# When can you count electrons the easy way?

How many electrons per cubic centimetre can move through a semiconductor? The exact answer needs an integral that has to be done numerically. Two shortcuts avoid it. The Boltzmann formula ignores the rule that no two electrons may occupy the same state. The zero-temperature formula respects that rule but ignores heat: it fills every state up to an energy $\mu$ and leaves the rest empty.

The left panel compares both with the full integral. Here $\mu$ is the filling level, measured from the lowest energy of the band of allowed states, and $kT$ is the thermal energy.

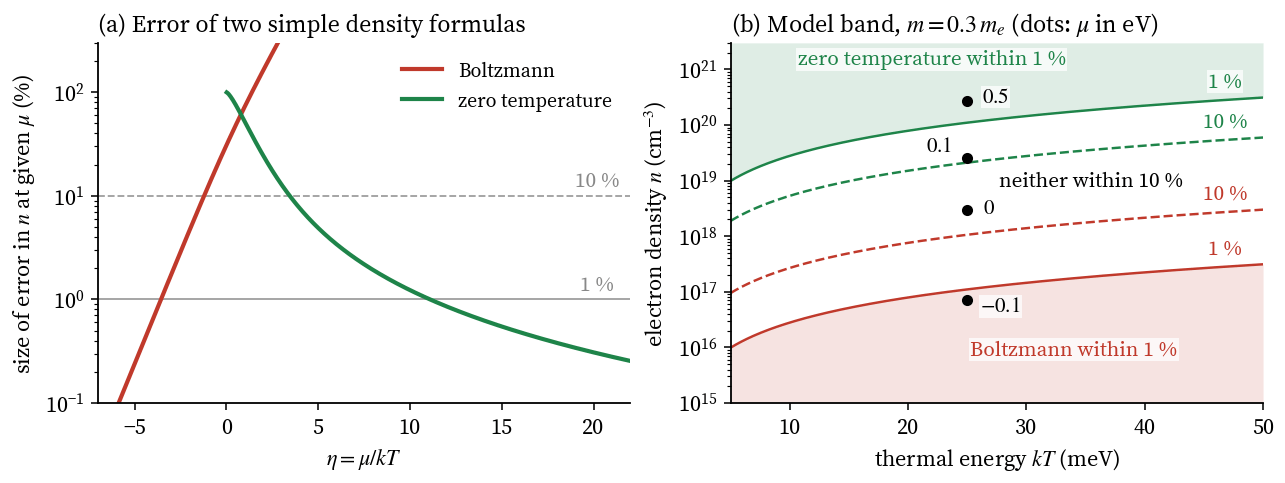

## The safe ranges

Follow the red curve down to the 1 % line. It arrives when the filling level lies about $3.5\,kT$ below the band, and everything further left is safe for Boltzmann. The green curve reaches the same line far to the right; read its limit there. These two limits hold at any temperature, and for any electron mass, as long as an electron's energy grows with the square of its momentum.

The right panel turns them into densities for a model band with 0.3 times the free-electron mass. At $kT = 25$ meV, close to room temperature:

| Error allowed | Boltzmann | Zero temperature |
|---|---|---|
| 1 % | below about $10^{17}$ cm⁻³ | above about $10^{20}$ cm⁻³ |
| 10 % | below about $10^{18}$ cm⁻³ | above about $2\times10^{19}$ cm⁻³ |

The four dots show how the filling level moves a material through this map. Only two of them lie on shaded ground.

A real oxide can also hold electrons in trapped states, and a very thin layer has a different set of allowed energies. Both need a different count, so these densities belong to the model band in bulk.

## The slow curve that wins

In the left panel, green seems the poor performer. To improve from 10 % to 1 %, it needs about three times the horizontal distance that red does.

Now compare the same improvement on the right, as the gap between each dashed line and the solid line of its colour. The green gap is the narrower one. Measured in density, the zero-temperature formula improves faster.

The reason is what a step in $\mu$ buys. Far below the band, each step of one $kT$ changes the density by a factor of about 2.7, so red's short walk costs a factor of roughly ten in density. High in the band, the density grows only as $\mu^{3/2}$. Green walks further, but its density changes by a smaller factor.